\section*{The exceptional point of two resonances}

\paragraph{On the premises.}
Two modes have complex amplitudes $\psi_1,\psi_2$, scaled so that $|\psi_j|^2$ is the energy stored in mode $j$. We take as a premise that the column $\psi=(\psi_1,\psi_2)^T$ obeys a linear equation with a constant symmetric matrix,
\begin{equation}\label{eq:H}
i\hbar\frac{d\psi}{dt}=H\psi,\qquad
H=\begin{pmatrix}e_1&\kappa\\ \kappa&e_2\end{pmatrix},\qquad
e_j=E_j-\frac{i}{2}\Gamma_j .
\end{equation}
Here $E_j$ is real, $\Gamma_j>0$ and $\kappa\neq0$, and none of them depends on the frequency at which the modes are driven. An eigenvector with eigenvalue $z$ evolves as $e^{-izt/\hbar}$, so an uncoupled mode loses its energy as $e^{-\Gamma_jt/\hbar}$. We call $\operatorname{Re}z$ the position and $-2\operatorname{Im}z$ the width of a resonance. For an optical mode of angular frequency $\omega_j$, $E_j=\hbar\omega_j$. The symbol $T$ denotes the transpose, $\dagger$ the conjugate transpose and $I$ the unit matrix.

\paragraph{On finding the eigenvalues.}
Remove the trace first. With $z_0=(e_1+e_2)/2$ and $\delta=(e_1-e_2)/2$,
\begin{equation}\label{eq:K}
H=z_0I+K,\qquad
K=\begin{pmatrix}\delta&\kappa\\ \kappa&-\delta\end{pmatrix},\qquad
K^2=s^2I,\qquad s^2=\delta^2+\kappa^2 .
\end{equation}
The off-diagonal entries of $K^2$ cancel because $\delta\kappa-\kappa\delta=0$. Since $\det(zI-H)=(z-z_0)^2-s^2$, the eigenvalues are $z_\pm=z_0\pm s$, where $s$ is either root of $s^2$. They coalesce if and only if
\begin{equation}\label{eq:EP}
(z_+-z_-)^2=(e_1-e_2)^2+4\kappa^2=0,
\end{equation}
that is, $e_1-e_2=\pm2i\kappa$. This holds for complex $\kappa$ as well.

\paragraph{On why one equation is two conditions.}
From here on $\kappa$ is real. With the detuning $\Delta=E_1-E_2$,
\begin{equation}\label{eq:disc}
(z_+-z_-)^2=\Delta^2-\tfrac14(\Gamma_1-\Gamma_2)^2+4\kappa^2-i\Delta(\Gamma_1-\Gamma_2).
\end{equation}
The imaginary part vanishes for $\Gamma_1=\Gamma_2$ or for $\Delta=0$. The first choice leaves the real part $\Delta^2+4\kappa^2>0$ and is excluded. The second gives
\begin{equation}\label{eq:real}
E_1=E_2,\qquad |\Gamma_1-\Gamma_2|=4|\kappa| .
\end{equation}
Number the modes so that $\Gamma_1>\Gamma_2$, and choose the sign of $\psi_2$ so that $\kappa>0$. The point \eqref{eq:real} is then $\delta=-i\kappa$, and the common eigenvalue is $z_0=E_0-i\bar\Gamma/2$, with $E_0=E_1=E_2$ and $\bar\Gamma=(\Gamma_1+\Gamma_2)/2$.

At $\Delta=0$ the right side of \eqref{eq:disc} is real. For $4\kappa>\Gamma_1-\Gamma_2$ it is positive, and the resonances have different positions and equal widths. For $4\kappa<\Gamma_1-\Gamma_2$ it is negative, and they have equal positions and different widths.

\paragraph{On the missing eigenvector.}
The first row of $Ku=\pm su$ gives
\begin{equation}\label{eq:u}
u_\pm=\begin{pmatrix}\kappa\\ \pm s-\delta\end{pmatrix},
\end{equation}
and the second row is satisfied because $\kappa^2+\delta^2=s^2$. At $s=0$ both columns become $u_0=\kappa(1,i)^T$. There $K^2=0$ but $K\neq0$, so $K$ has rank one and $u_0$ spans the whole eigenspace. The column $w=(0,1)^T$ completes a basis, with
\begin{equation}
Hu_0=z_0u_0,\qquad Hw=z_0w+u_0 .
\end{equation}
In this basis $H$ is a Jordan block. A point where the eigenvectors merge together with the eigenvalues is called an exceptional point.

\paragraph{On the square root.}
Keep $\Gamma_1-\Gamma_2=4\kappa$ and detune by $\Delta>0$. Equation \eqref{eq:disc} becomes $\Delta^2-4i\kappa\Delta=-4i\kappa\Delta\,(1+i\Delta/4\kappa)$. Since $(1-i)^2=-2i$,
\begin{equation}\label{eq:split}
z_+-z_-=(1-i)\sqrt{2\kappa\Delta}\,\sqrt{1+\frac{i\Delta}{4\kappa}},
\end{equation}
where we take the principal root. For $\Delta\ll4\kappa$ the last factor is $1+i\Delta/8\kappa+O(\Delta^2/\kappa^2)$. To leading order the positions therefore separate by $\sqrt{2\kappa\Delta}$, the widths by $2\sqrt{2\kappa\Delta}$, and $|z_+-z_-|=2\sqrt{\kappa\Delta}$. Reversing the sign of $\Delta$ conjugates $\Delta^2-4i\kappa\Delta$, so the same magnitudes hold with $|\Delta|$. The exponent is $1/2$ because the squared splitting has a simple zero at $\Delta=0$.

\paragraph{On the product without conjugation.}
Transposing $Hu=zu$ and using $H^T=H$ gives $u^TH=zu^T$. The left eigenvector is thus $u^T$, and the pairing of left with right eigenvectors is the c-product $u^Tv$. From \eqref{eq:u},
\begin{equation}\label{eq:cnorm}
u_+^Tu_-=\kappa^2+\delta^2-s^2=0,\qquad
u_\pm^Tu_\pm=\kappa^2+(s\mp\delta)^2=2s(s\mp\delta).
\end{equation}
Neither $s-\delta$ nor $s+\delta$ can vanish, because their product is $\kappa^2$. Hence the c-norm $u_\pm^Tu_\pm$ vanishes if and only if $s=0$. The vector itself stays finite: $u_0^Tu_0=\kappa^2(1+i^2)=0$, whereas $u_0^\dagger u_0=2\kappa^2$.

For $s\neq0$, differentiate $Hu_\pm=z_\pm u_\pm$ with respect to $e_1$ and multiply from the left by $u_\pm^T$. The terms with the derivative of $u_\pm$ cancel, leaving
\begin{equation}
\frac{\partial z_\pm}{\partial e_1}=\frac{\kappa^2}{u_\pm^Tu_\pm}.
\end{equation}
The infinite slope of \eqref{eq:split} at $\Delta=0$ is therefore the reciprocal of the vanishing c-norm, up to a finite factor.

\paragraph{On what one loop does.}
Fix $\kappa$, $E_2$ and $\Gamma_2$, and consider the family of constant matrices with
\begin{equation}
\Delta=2\rho\cos\varphi,\qquad \Gamma_1-\Gamma_2=4\kappa-4\rho\sin\varphi,\qquad 0<\rho<\kappa .
\end{equation}
Then $\delta=-i\kappa+\rho e^{i\varphi}$ circles the exceptional point once as $\varphi$ runs from $0$ to $2\pi$, and the other zero of $s^2$, $\delta=+i\kappa$, lies outside. Following a state round the loop means continuing an eigenvector continuously in $\varphi$. Factorising $s^2=(\delta+i\kappa)(\delta-i\kappa)$ gives the continuous root
\begin{equation}\label{eq:loop}
s(\varphi)=\sqrt{2\kappa\rho}\;e^{i(\varphi/2-\pi/4)}\sqrt{1+\frac{i\rho e^{i\varphi}}{2\kappa}} .
\end{equation}
The last radicand stays in the right half-plane, so its principal root returns to its initial value and phase. The exponential changes sign. Thus $s(2\pi)=-s(0)$, while $z_0$ and $\delta$ return. One loop exchanges $z_+$ with $z_-$ and, by \eqref{eq:u}, $u_+$ with $u_-$.

\paragraph{On the sign left after two loops.}
Define a complex angle by $\cos\theta=\delta/s$ and $\sin\theta=\kappa/s$, which is consistent with \eqref{eq:K}. The addition theorems show that
\begin{equation}
v_+=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad
v_-=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}
\end{equation}
satisfy $Kv_\pm=\pm sv_\pm$, and both have unit c-norm. In $e^{i\theta}=(\delta+i\kappa)/s$ the phase of the numerator gains $2\pi$ per loop and that of the denominator gains $\pi$, while both moduli return. Hence $\theta\to\theta+\pi$, which means
\begin{equation}
v_+\to v_-,\qquad v_-\to-v_+ .
\end{equation}
Two loops restore the eigenvalues and reverse the sign of each c-normalised vector. Four loops restore these vectors too.

\paragraph{On how two simple poles become a double pole.}
By \eqref{eq:K}, the product of $zI-H=(z-z_0)I-K$ with $(z-z_0)I+K$ is $[(z-z_0)^2-s^2]I$. The resolvent $G(z)=(zI-H)^{-1}$ is therefore
\begin{equation}\label{eq:G}
G(z)=\frac{(z-z_0)I+K}{(z-z_0)^2-s^2}
=\frac{P_+}{z-z_+}+\frac{P_-}{z-z_-},\qquad
P_\pm=\frac12\Bigl(I\pm\frac{K}{s}\Bigr),
\end{equation}
where the partial fractions require $s\neq0$. Comparing entries with \eqref{eq:u} and \eqref{eq:cnorm} shows that $P_\pm=u_\pm u_\pm^T/(u_\pm^Tu_\pm)$. Each residue diverges as $1/s$, but the divergent parts have opposite signs. The first form in \eqref{eq:G} has a finite limit at $s=0$,
\begin{equation}\label{eq:double}
G(z)=\frac{I}{z-z_0}+\frac{K}{(z-z_0)^2}.
\end{equation}

\paragraph{On where the factor $t$ comes from.}
The solution of \eqref{eq:H} is $\psi(t)=U(t)\psi(0)$ with
\begin{equation}
U(t)=\frac{1}{2\pi i}\oint e^{-izt/\hbar}\,G(z)\,dz ,
\end{equation}
taken anticlockwise round both eigenvalues. Indeed, $(zI-H)G=I$ turns $i\hbar\,dU/dt-HU$ into the integral of an entire function, which is zero by Cauchy's theorem, and $G\to I/z$ at large $|z|$ gives $U(0)=I$. For $s\neq0$ the two residues add up to
\begin{equation}\label{eq:U}
U(t)=e^{-iz_0t/\hbar}\Bigl[I\cos\frac{st}{\hbar}-\frac{iK}{s}\sin\frac{st}{\hbar}\Bigr].
\end{equation}
At $s=0$ the residue at the double pole in \eqref{eq:double} involves the derivative of $e^{-izt/\hbar}$ with respect to $z$, which supplies a factor $-it/\hbar$:
\begin{equation}\label{eq:ab}
\psi(t)=(a+bt)\,e^{-iz_0t/\hbar},\qquad a=\psi(0),\qquad b=-\frac{i}{\hbar}K\psi(0).
\end{equation}
The limit $s\to0$ of \eqref{eq:U} gives the same result. Because $K^2=0$, the column $b$ is a multiple of $u_0$, and it vanishes if and only if $\psi(0)$ is itself a multiple of $u_0$. Despite the factor $t$ the total energy decreases, since \eqref{eq:H} with real $\kappa$ gives $\hbar\,d(\psi^\dagger\psi)/dt=-\Gamma_1|\psi_1|^2-\Gamma_2|\psi_2|^2$.

\paragraph{On the scattering amplitude.}
Let one channel couple to mode 1 and account for a part $\gamma$ of its width, $0<\gamma\le\Gamma_1$. For incoming and outgoing waves carrying the powers $|f_{\rm in}|^2$ and $|f_{\rm out}|^2$ we take
\begin{equation}
i\hbar\frac{d\psi}{dt}=H\psi+\sqrt{\hbar\gamma}\,f_{\rm in}\begin{pmatrix}1\\0\end{pmatrix},\qquad
f_{\rm out}=f_{\rm in}-i\sqrt{\gamma/\hbar}\,\psi_1 .
\end{equation}
With these phases the energy balances: the stored energy changes at the rate $|f_{\rm in}|^2-|f_{\rm out}|^2$ minus the internal loss $[(\Gamma_1-\gamma)|\psi_1|^2+\Gamma_2|\psi_2|^2]/\hbar$. A drive proportional to $e^{-iEt/\hbar}$ gives the steady amplitude $\psi_1=\sqrt{\hbar\gamma}\,G_{11}(E)f_{\rm in}$. At the exceptional point $K_{11}=-i\kappa$, so \eqref{eq:double} yields
\begin{equation}\label{eq:S}
S(E)=\frac{f_{\rm out}}{f_{\rm in}}=1-i\gamma G_{11}(E)
=1-\frac{i\gamma}{E-z_0}-\frac{\gamma\kappa}{(E-z_0)^2}.
\end{equation}
Since $\gamma\kappa\neq0$, the double pole is present in $S$.

\paragraph{On the sizes, for two coupled silica microtoroids.}
Model each toroid by a single mode, with a waveguide coupled to toroid 1. Assume total widths $\Gamma_1/h=50$~MHz and $\Gamma_2/h=10$~MHz, and a waveguide part $\gamma/h=20$~MHz, where $h=2\pi\hbar$. The results below belong to this model. By \eqref{eq:real} the exceptional point lies at equal resonance frequencies and $\kappa/h=10$~MHz, where the common width is $\bar\Gamma/h=30$~MHz.

At $E=E_0$ we have $E-z_0=i\bar\Gamma/2$, and \eqref{eq:S} gives $S=1-2\gamma/\bar\Gamma+4\gamma\kappa/\bar\Gamma^2=0.556$. The double pole contributes 0.889 to this amplitude, and the transmitted fraction of the power is $|S|^2=0.309$.

With the drive off and $\psi(0)=(1,0)^T$ in units of the initial amplitude, \eqref{eq:ab} reads
\begin{equation}
\psi_1=\Bigl(1-\frac{\kappa t}{\hbar}\Bigr)e^{-iz_0t/\hbar},\qquad
\psi_2=-\frac{i\kappa t}{\hbar}\,e^{-iz_0t/\hbar}.
\end{equation}
Toroid 1 is momentarily empty at $t=\hbar/\kappa=15.9$~ns. The energy fraction in toroid 2 is $(\kappa t/\hbar)^2e^{-\bar\Gamma t/\hbar}$. Its derivative vanishes at $t=2\hbar/\bar\Gamma=10.6$~ns, where it reaches its maximum $(2\kappa/\bar\Gamma)^2e^{-2}=0.0601$.

Finally, detune the toroids by $\Delta/h=0.1$~MHz. By \eqref{eq:split} the resonance frequencies separate by 1.42~MHz and the widths, divided by $h$, by 2.82~MHz. The modulus $|z_+-z_-|/h=2.00$~MHz is 20.0 times the detuning, and still smaller than the mean width $\bar\Gamma/h$. A detuning four times as large gives 4.00~MHz, twice the splitting to the figures shown.

The plot below shows, on logarithmic axes, the separations of the positions and of the widths given by \eqref{eq:split} against the detuning, with $\kappa/h=10$~MHz and $\Gamma_1-\Gamma_2=4\kappa$ held fixed. For $\Delta\ll4\kappa$ they follow the lines $\sqrt{2\kappa\Delta}$ and $2\sqrt{2\kappa\Delta}$ of slope $1/2$, far above the detuning itself. Beyond $\Delta\approx4\kappa$ they approach the values for uncoupled toroids: the positions separate by $\Delta$, and the difference of the widths levels off at $(\Gamma_1-\Gamma_2)/h=40$~MHz.

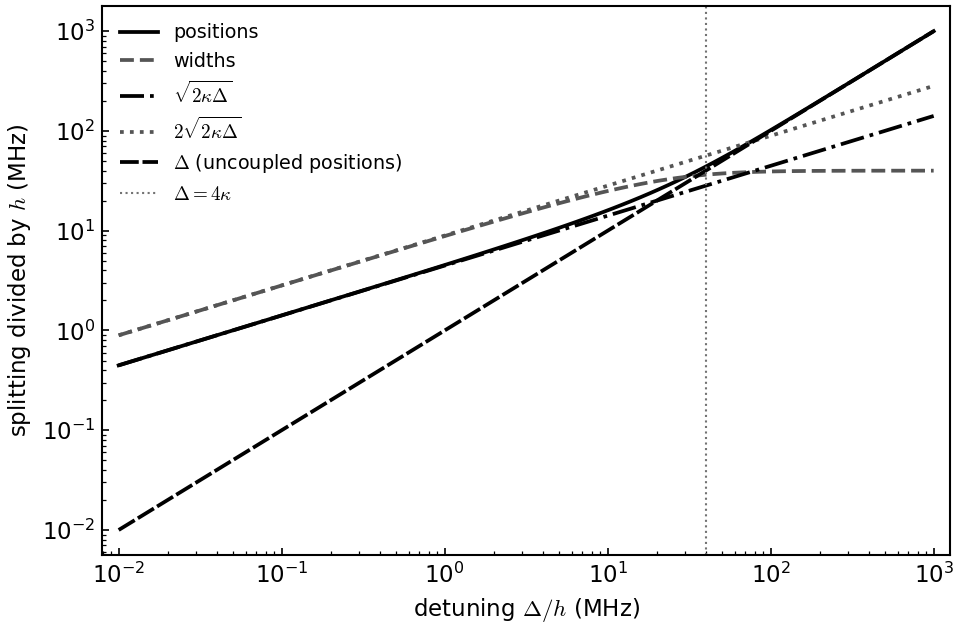

